Charge equilibration gives each atom a hardness $\eta$, which for an isolated atom is roughly its ionisation energy minus its electron affinity. With unshielded $1/r$ interactions, the model makes a long chain polarise like a hollow metal tube, even if the real chain is an insulator. The tube's radius is, in atomic units, $b=2a\,e^{-\gamma-\eta a/2}$, with $a$ the atomic spacing and $\gamma=0.577$. An energy from atomic data thus becomes a length in an electrical response.

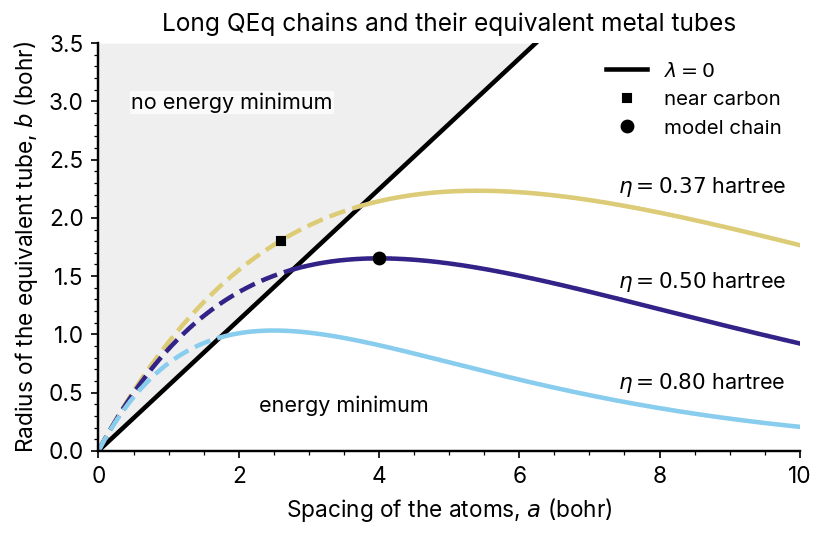

**1. How does the position of a maximum reveal an energy?**

Setting $db/da=0$ gives $a=2/\eta$. Read the spacing beneath the top of the yellow curve and divide 2 by it: the result is the hardness on its label.

**2. Atoms with $\eta=0.50$ hartree form a chain whose response matches $b=1.2$ bohr. What is their spacing?**

A horizontal line at that height cuts the dark blue curve twice. One cut is on the dashed part, where the energy of a long chain has no minimum, so the spacing is that of the other. This selection fails just below the maximum, where both cuts are on the solid part.

**3. Can one vertical cut recover the hardness, without using the maximum?**

Yes. The black line is $b_0=a\,e^{-\gamma}$, so $b/b_0=2e^{-\eta a/2}$. At $a=6$ bohr, the black and dark blue heights are about 3.4 and 1.5 bohr:

$$\eta=\frac{2}{6}\ln\frac{2\times3.4}{1.5}\approx0.50\ \text{hartree}.$$

**4. For 400 atoms at the black circle, how far does a 1% error in polarisability shift the inferred radius?**

The polarisability varies nearly as $1/\mu$, where

$$\mu\simeq\eta+\frac2a\left(\ln N+\gamma-\frac73\right)\approx0.5+2.1=2.6\ \text{hartree}.$$

If $a$ and $N$ are known, the whole 1% error falls on $\eta$, as 0.026 hartree. Then $\delta b/b=a\,\delta\eta/2\approx5\%$ in size. The long-range Coulomb terms dominate the response, so it is a blunt gauge of both hardness and radius.